# Hydrodynamic function of an oscillating circular cylinder

## Statement

A long straight cylinder of diameter $b$ and radius $a=b/2$ oscillates at right angles to its axis in an unbounded viscous liquid of density $\rho$ and dynamic viscosity $\mu$. All oscillating quantities are real parts of complex amplitudes times $e^{-i\omega t}$, with $\omega>0$. The displacement amplitude is $W$ and the velocity amplitude is $U=-i\omega W$. The force amplitude that the liquid exerts on unit length of the cylinder, counted positive along the positive displacement, is

$$F=\frac{\pi}{4}\,\rho\, b^2\omega^2\,\Gamma(\omega)\,W ,$$

with the hydrodynamic function

$$\Gamma=1+\frac{4i\,K_1(-iq)}{q\,K_0(-iq)},\qquad q=\sqrt{i\,\mathrm{Re}},\qquad \mathrm{Re}=\frac{\rho\omega b^2}{4\mu}=\frac{\rho\omega a^2}{\mu}.$$

Here $K_0$ and $K_1$ are modified Bessel functions of the second kind, and the root is $q=e^{i\pi/4}\sqrt{\mathrm{Re}}$. With

$$z=-iq=e^{-i\pi/4}\sqrt{\mathrm{Re}}$$

the same function reads

$$\Gamma=1+\frac{4K_1(z)}{zK_0(z)} .$$

Write $\Gamma=\Gamma_r+i\Gamma_i$ and let $M=\pi\rho a^2$ be the mass of displaced liquid per unit length. Then:

- the added mass per unit length is $M\Gamma_r$;
- the damping coefficient per unit length is $c=\omega M\Gamma_i$, and it is positive;
- for $\mathrm{Re}\to\infty$, $\Gamma_r\to1$ and $\Gamma_i\sim2\sqrt{2/\mathrm{Re}}$, which means that the ratio of the two sides tends to 1.

## Premises

1. The liquid is Newtonian and incompressible, with constant $\rho$ and $\mu$. It is at rest far from the cylinder.
2. The cylinder has a rigid circular section and moves as a whole, so the flow is two-dimensional.
3. The calculation is of first order in the amplitude. The convective term $(\mathbf u\cdot\nabla)\mathbf u$ is dropped, and the wall conditions are applied at the mean surface $r=a$.
4. The liquid does not slip at the wall.

## Proof

### 1. Equation for the stream function

Let $\mathbf u$ and $p$ be the amplitudes of velocity and of oscillating pressure. The premises give

$$-i\omega\rho\,\mathbf u=-\nabla p+\mu\nabla^2\mathbf u,\qquad \nabla\cdot\mathbf u=0 .$$

Use polar coordinates with $\theta=0$ along the motion. The second equation is satisfied by a stream function $\psi$ with

$$u_r=\frac1r\frac{\partial\psi}{\partial\theta},\qquad u_\theta=-\frac{\partial\psi}{\partial r}.$$

The vorticity is $\zeta=-\nabla^2\psi$. The curl of the momentum equation removes the pressure and leaves

$$\nabla^2(\nabla^2-k^2)\psi=0,\qquad k^2=-\frac{i\omega\rho}{\mu}.$$

Choose the root with positive real part,

$$k=\frac{1-i}{\delta},\qquad \delta=\sqrt{\frac{2\mu}{\rho\omega}} .$$

Then $ka=e^{-i\pi/4}\sqrt{\mathrm{Re}}=z$. The length $\delta$ is the viscous penetration depth.

### 2. Solution outside the cylinder

At the wall the velocity is $U$ along $\theta=0$, so

$$u_r=U\cos\theta,\qquad u_\theta=-U\sin\theta\qquad(r=a).$$

These conditions are matched by $\psi=f(r)\sin\theta$ with

$$f(a)=Ua,\qquad f'(a)=U .$$

On such functions $\nabla^2$ acts as $L=d^2/dr^2+r^{-1}d/dr-r^{-2}$, and $L(L-k^2)f=0$. Since $k^2\neq0$, one can split

$$f=f_1+f_2,\qquad f_1=-\frac{(L-k^2)f}{k^2},\qquad f_2=\frac{Lf}{k^2},$$

where $Lf_1=0$ and $(L-k^2)f_2=0$. Hence $f_1$ is a combination of $r$ and $1/r$, and $f_2$ is a combination of $I_1(kr)$ and $K_1(kr)$. The term in $r$ is a uniform stream, and $I_1(kr)$ grows exponentially. Rest at infinity excludes both, so

$$f(r)=\frac Ar+B\,K_1(kr).$$

The wall conditions, the second multiplied by $a$, are

$$\frac Aa+BK_1(z)=Ua,\qquad -\frac Aa+BzK_1'(z)=Ua .$$

Insert the identity $zK_1'(z)=-zK_0(z)-K_1(z)$ in the second condition and add the two. The terms in $A$ and $K_1$ cancel, and

$$-BzK_0(z)=2Ua .$$

Because $K_0$ has no zeros for $|\arg z|\le\pi/2$, this can be solved:

$$B=-\frac{2Ua}{zK_0(z)},\qquad A=Ua^2-aBK_1(z)=Ua^2\left[1+\frac{2K_1(z)}{zK_0(z)}\right].$$

### 3. Pressure

The velocity $\mathbf u_2$ that belongs to $f_2$ obeys $\mu\nabla^2\mathbf u_2=\mu k^2\mathbf u_2=-i\omega\rho\,\mathbf u_2$. It balances the momentum equation without pressure. The velocity $\mathbf u_1$ that belongs to $f_1=A/r$ has components

$$u_{1r}=\frac{A\cos\theta}{r^2},\qquad u_{1\theta}=\frac{A\sin\theta}{r^2},$$

so $\mathbf u_1=\nabla\phi$ with $\phi=-A\cos\theta/r$. It also satisfies $\nabla^2\mathbf u_1=0$. The momentum equation then reduces to $\nabla p=i\omega\rho\nabla\phi$. With $p=0$ at infinity,

$$p=-\,i\omega\rho\,\frac{A\cos\theta}{r}.$$

### 4. Stresses at the wall

Incompressibility and the wall velocity give

$$\frac{\partial u_r}{\partial r}=-\frac1a\left(u_r+\frac{\partial u_\theta}{\partial\theta}\right)=-\frac1a\,(U\cos\theta-U\cos\theta)=0 ,$$

so the normal stress is

$$\sigma_{rr}=-p+2\mu\frac{\partial u_r}{\partial r}=-p .$$

For the shear stress,

$$\sigma_{r\theta}=\mu\left(\frac{\partial u_\theta}{\partial r}-\frac{u_\theta}{a}+\frac1a\frac{\partial u_r}{\partial\theta}\right)=\mu\frac{\partial u_\theta}{\partial r},$$

because the last two terms are $+U\sin\theta/a$ and $-U\sin\theta/a$. In the vorticity

$$\zeta=\frac{\partial u_\theta}{\partial r}+\frac{u_\theta}{a}-\frac1a\frac{\partial u_r}{\partial\theta}$$

the last two terms cancel likewise. Thus $\sigma_{r\theta}=\mu\zeta$ at the wall. Since $\zeta=-\nabla^2\psi=-k^2BK_1(kr)\sin\theta$ and $-\mu k^2=i\omega\rho$,

$$\sigma_{r\theta}=i\omega\rho\,B\,K_1(z)\sin\theta .$$

### 5. Force

The force component along the motion is

$$F=\int_0^{2\pi}\left(\sigma_{rr}\cos\theta-\sigma_{r\theta}\sin\theta\right)a\,d\theta .$$

The integrals of $\cos^2\theta$ and $\sin^2\theta$ both equal $\pi$, so

$$F=i\pi\omega\rho\,[A-aBK_1(z)] .$$

Insert $A$ and $B$:

$$F=i\omega\,\pi\rho a^2\,U\left[1+\frac{4K_1(z)}{zK_0(z)}\right]=i\omega M\Gamma U .$$

With $U=-i\omega W$ and $a=b/2$ this is the stated force. Since $1/(-iq)=i/q$, the bracket is the stated $\Gamma$.

## Added mass and damping

A force $-m_a\,dv/dt-cv$, with $v$ the velocity, has the amplitude $(i\omega m_a-c)U$. Comparison with

$$i\omega M(\Gamma_r+i\Gamma_i)U=(i\omega M\Gamma_r-\omega M\Gamma_i)U$$

gives $m_a=M\Gamma_r$ and $c=\omega M\Gamma_i$.

If the cylinder has mass $m$ per unit length, is held by a spring of stiffness $\kappa$ per unit length, and is driven by a force of amplitude $P$ per unit length, Newton's law $-m\omega^2W=P-\kappa W+F$ becomes

$$\left[\kappa-\omega^2(m+M\Gamma)\right]W=P .$$

**Sign of the damping.** The mean power that the cylinder delivers to unit length of liquid is

$$-\tfrac12\,\mathrm{Real}(FU^*)=\tfrac12\,\omega M\Gamma_i|U|^2 .$$

Over one period the kinetic energy of the liquid returns to its value. On a distant circle of radius $r$ the stress is of order $1/r$, the velocity of order $1/r^2$ and the circumference of order $r$, so the work done there vanishes as $r\to\infty$. The delivered power therefore equals the mean viscous dissipation. After the integration over $\theta$ this reads

$$\tfrac12\omega M\Gamma_i|U|^2=\frac{\pi\mu}{2}\int_a^\infty\left(4\left|\frac{d}{dr}\frac fr\right|^2+\left|f''-\frac{f'}{r}+\frac f{r^2}\right|^2\right)r\,dr .$$

The right side is zero only for a rigid motion of the liquid, which cannot match both $U\ne0$ at the wall and rest at infinity. Hence $\Gamma_i>0$.

## Limits

**Large Re.** For $|z|\to\infty$ with $\arg z=-\pi/4$, the asymptotic series of the Bessel functions give

$$\frac{K_1(z)}{K_0(z)}=\frac{1+3/(8z)+O(z^{-2})}{1-1/(8z)+O(z^{-2})}=1+\frac1{2z}+O(z^{-2}),$$

and therefore

$$\Gamma=1+\frac4z+\frac2{z^2}+O(z^{-3}).$$

With $1/z=(1+i)/\sqrt{2\,\mathrm{Re}}$ and $1/z^2=i/\mathrm{Re}$,

$$\Gamma_r=1+2\sqrt{\frac2{\mathrm{Re}}}+O(\mathrm{Re}^{-3/2}),\qquad
\Gamma_i=2\sqrt{\frac2{\mathrm{Re}}}+\frac2{\mathrm{Re}}+O(\mathrm{Re}^{-3/2}).$$

The leading terms are those of the statement.

**Small Re.** For $z\to0$, $zK_1(z)\to1$ and $K_0(z)=\Lambda+O(z^2\ln z)$, where

$$\Lambda=-\ln\frac z2-\gamma=\ln\frac2{\sqrt{\mathrm{Re}}}-\gamma+\frac{i\pi}4$$

and $\gamma$ is Euler's constant. Since $1/z^2=i/\mathrm{Re}$, the leading form is

$$\Gamma\sim\frac{4i}{\mathrm{Re}\,\Lambda}.$$

With $\omega M=\pi\mu\,\mathrm{Re}$, the force becomes $F\sim-4\pi\mu U/\Lambda$.

## Numerical illustration: gold wire in silicone oil

A straight gold wire of diameter 50 µm is moved sideways at 5 kHz with a displacement amplitude of 100 nm. The oil is modelled as a Newtonian liquid with an assumed density of 950 kg/m³ and an assumed viscosity of 0.01 Pa s. The motion is prescribed and the section is rigid, so no material property of gold enters the force. The results are those of this model liquid.

The penetration depth is $\delta$ = 25.9 µm. The amplitude is less than one hundredth of both $\delta$ and the wire radius. The dimensionless frequency is

Re = $\rho\omega b^2/(4\mu)$ = 1.87.

The formula for $\Gamma$ and its consequences then give:

| Quantity | Value |
|---|---|
| $\Gamma_r$ | 3.14 |
| $\Gamma_i$ | 3.03 |
| displaced mass $M$ | 1.87 × 10⁻⁶ kg/m |
| added mass $M\Gamma_r$ | 5.85 × 10⁻⁶ kg/m |
| damping coefficient $c=\omega M\Gamma_i$ | 0.178 Pa s |
| force amplitude $M\omega^2\lvert\Gamma\rvert\,\lvert W\rvert$ | 8.03 × 10⁻⁴ N/m |
| mean power $\tfrac12c\,\omega^2\lvert W\rvert^2$ | 8.77 × 10⁻⁷ W/m |

At this Re the leading large-Re term $2\sqrt{2/\mathrm{Re}}$ equals 2.07, which is smaller than $\Gamma_i$. The leading term alone therefore underestimates the damping of this wire; the full Bessel expression gives $c$ = 0.178 Pa s.

The components $\Gamma_r$ and $\Gamma_i$ of the hydrodynamic function are plotted against Re, the only parameter on which they depend, together with the leading large-Re term of $\Gamma_i$; the vertical line marks the wire at Re = 1.87. With increasing Re, $\Gamma_r$ levels off towards 1, while $\Gamma_i$ keeps falling and approaches the leading term from above.

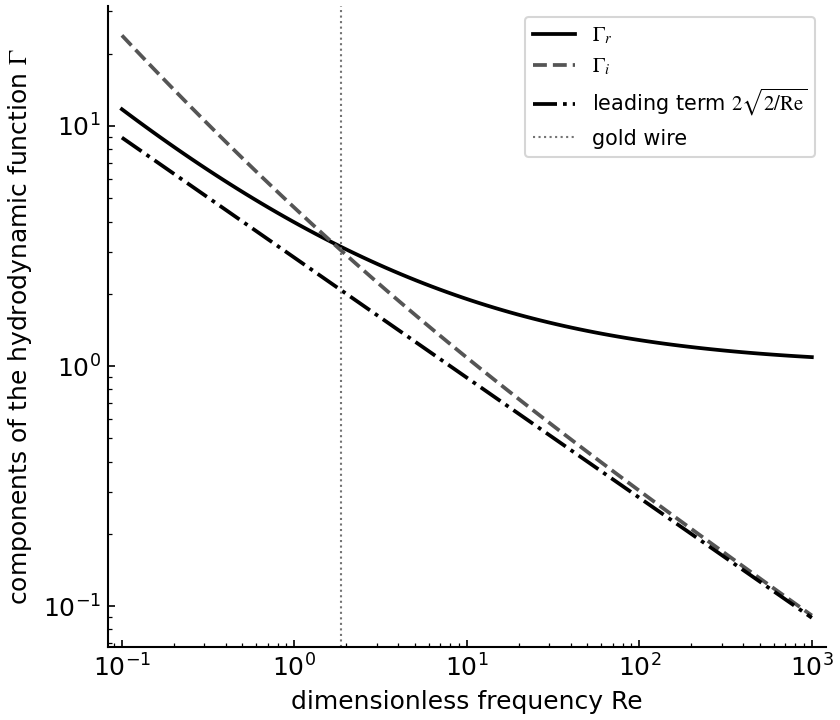

